# Appendix A. The Thomas–Fermi–Dirac atom: zero-pressure volume of gold

## Problem

Model an atom of gold, with nuclear charge $Z$ = 79 and mass $M$ = 196.97 amu, as a neutral sphere of radius $R$ and volume $\Omega=4\pi R^3/3$ with a point nucleus at its centre. The electrons are nonrelativistic, spin-unpolarised and at zero temperature, and their density $n(r)$ is spherical. Kinetic and exchange energies are taken locally from the uniform gas, and correlation is omitted. In Hartree atomic units ($a_0$ = 0.5292 Å, $E_h$ = 27.21 eV),

$$E=\int\varepsilon(n)\,d^3r-Z\int\frac{n}{r}\,d^3r+\frac12\iint\frac{n(r)\,n(r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r',$$

$$\varepsilon(n)=n\left(\frac{3k^2}{10}-\frac{3k}{4\pi}\right),\qquad k=(3\pi^2n)^{1/3},$$

where $k$ is the local Fermi wavenumber.

(a) Derive the dimensionless equation for the potential.

(b) Show that the atom has a sharp edge at zero pressure, and find the edge density and the chemical potential.

(c) Find the zero-pressure radius, volume and mass density, starting from the trial radii 4.75 $a_0$ and 4.80 $a_0$.

## Solution

### (a) The Thomas–Fermi–Dirac equation

Let $V(r)$ be the electrostatic potential of nucleus and electrons, zero at infinity. Varying $E$ at fixed electron number, with multiplier $\mu$, gives

$$\varepsilon'(n)=\frac{k^2}{2}-\frac{k}{\pi}=\mu+V.\tag{A1}$$

The Hartree energy of a density ripple of fixed amplitude and wavenumber $q$ falls as $q^{-2}$. Stability against short ripples therefore requires $\varepsilon''=(k-1/\pi)\,dk/dn\ge0$, so $k\ge1/\pi$ wherever $n>0$. This selects the root

$$k=\frac1\pi+\sqrt{2(V+\mu)+\frac1{\pi^2}}.$$

Put $r=bx$ and $V+\mu+1/(2\pi^2)=Z\phi(x)/r$. Then

$$k=\sqrt{\frac{2Z}{b}}\left[\sqrt{\frac{\phi}{x}}+\beta\right],\qquad\beta=\frac1\pi\sqrt{\frac{b}{2Z}}.\tag{A2}$$

For $r>0$, Poisson's equation $\nabla^2V=4\pi n$ reads $Z\phi''/(b^3x)=4k^3/(3\pi)$. The choice $b=(9\pi^2/128Z)^{1/3}$ cancels the prefactors and leaves

$$\phi''=x\left[\sqrt{\frac{\phi}{x}}+\beta\right]^3,\qquad\beta=\left(\frac{3}{32\pi^2}\right)^{1/3}Z^{-2/3}.\tag{A3}$$

The nucleus imposes $\phi(0)=1$. By Gauss's law, neutrality gives $V(R)=V'(R)=0$, so $X\phi'(X)=\phi(X)$ at $X=R/b$. For gold, $b$ = 0.206 $a_0$ and $\beta$ = 0.0115.

### (b) The edge

Enlarge the sphere by $d\Omega$. The new shell, where $V=0$, adds the energy $\varepsilon\,d\Omega$. Its $n\,d\Omega$ electrons come from the interior, whose energy changes by $-\mu n\,d\Omega$. With (A1), the pressure is

$$P=-\frac{dE}{d\Omega}=\big[n\varepsilon'-\varepsilon\big]_{r=R}=\left[\frac{k^4}{15\pi^2}\left(k-\frac{5}{4\pi}\right)\right]_{r=R}.$$

Stability excludes $k=0$, so $P=0$ fixes the edge values, and (A1) then fixes $\mu$:

$$k_0=\frac{5}{4\pi},\qquad n_0=\frac{125}{192\pi^5},\qquad\mu=\frac{k_0^2}{2}-\frac{k_0}{\pi}=-\frac{15}{32\pi^2}.\tag{A4}$$

These are independent of $Z$. With units restored,

- $k_0$ = 0.398 $a_0^{-1}$ = 7.52 nm⁻¹,
- $n_0$ = 0.00213 $a_0^{-3}$ = 1.44 × 10²² cm⁻³,
- $\mu$ = −0.0475 $E_h$ = −1.29 eV.

To first order in the charge moved, transferring electrons to the field-free exterior at any density $n$ costs, per unit volume,

$$\varepsilon-\mu n=\frac{3n}{10}(k-k_0)^2\ge0.$$

The atom thus needs no confining wall, and its density drops from $n_0$ to zero at $R$. By (A2), the edge condition is $\phi(X)=\beta^2X/16$.

### (c) Radius and volume

Define $s=r/R$ and $y=\phi/\phi(X)$. Equation (A3) becomes

$$\frac{d^2y}{ds^2}=\lambda s\left(4+\sqrt{\frac ys}\right)^3,\qquad\lambda=\frac{\beta X^2}{4}=\frac{2R^2}{3\pi^2},$$

with $y=dy/ds=1$ at $s=1$. This initial-value problem contains $R$ but not $Z$. The condition $\phi(0)=1$ supplies the nuclear charge that belongs to a given radius:

$$Z=\frac{R\,y(0)}{32\pi^2}.\tag{A5}$$

Integrating twice from the edge and regarding $y$ as a function of $t=\sqrt s$ gives

$$y(t)=t^2+2\lambda\int_t^1(\tau^2-t^2)\left[4\tau+\sqrt{y(\tau)}\right]^3d\tau.$$

Apply the trapezoidal rule on the grid $t_j=j/N$, with $v_j=N^2y(t_j)$ and $c=2\lambda/N^4$:

$$v_j=j^2+c\sum_{i=j+1}^{N}w_i\,(i^2-j^2)\left(4i+\sqrt{v_i}\right)^3,$$

where $w_N=1/2$ and the other weights are 1. Differencing yields the inward recurrence

$$v_{j-1}=v_j+(2j-1)\left[\frac{v_j-v_{j+1}}{2j+1}+c\left(4j+\sqrt{v_j}\right)^3\right],$$

which starts from $v_N=N^2$ and $v_{N-1}=(N-1)^2+\tfrac12(2N-1)\,c\,(5N)^3$.

Inserting $y(0)=v_0/N^2$ in (A5) gives an estimate $Z_N$. The integrand is smooth, so the leading error is proportional to $N^{-2}$, and Richardson extrapolation removes it: $\ln Z_*=(4\ln Z_{40}-\ln Z_{20})/3$.

| Trial | $R/a_0$ | $\lambda$ | $Z_{10}$ | $Z_{20}$ | $Z_{40}$ | $Z_*$ |
|---|---|---|---|---|---|---|
| 1 | 4.75 | 1.52 | 55.7 | 68.5 | 72.2 | 73.5 |
| 2 | 4.80 | 1.56 | 64.5 | 80.9 | 85.8 | 87.5 |

The two values of $Z_*$ bracket $Z$ = 79. Linear interpolation in $\ln Z$,

$$R=R_1+(R_2-R_1)\,\frac{\ln(Z/Z_{*1})}{\ln(Z_{*2}/Z_{*1})},$$

gives $R$ = 4.77 $a_0$ = 2.52 Å, or $X$ = 23.1. Extrapolating from the coarser pair $N=10$ and $20$ instead shifts $R$ by 7 × 10⁻⁴ $a_0$.

The trial radius $R$ is varied continuously in the figure, which shows on a logarithmic scale the nuclear charge (A5) from the three grids, together with the extrapolated $Z_*$. The estimates $Z_N$ approach $Z_*$ from below as the grid is refined, and $\ln Z_*$ is nearly linear in $R$ between the two trial radii, which justifies the interpolation. The charge rises steeply through $Z$ = 79 at $R$ = 4.77 $a_0$, so the zero-pressure radius depends only weakly on $Z$.

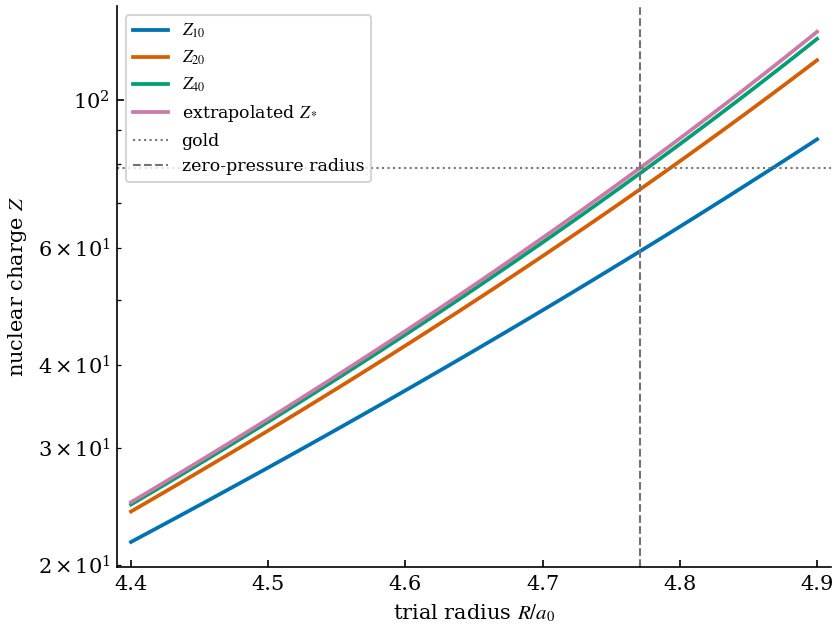

The zero-pressure atomic volume of gold in this model is therefore

**$\Omega=4\pi R^3/3$ = 455 $a_0^3$ = 67.4 Å³,**

and the model's mass density is $M/\Omega$ = 4.85 g/cm³.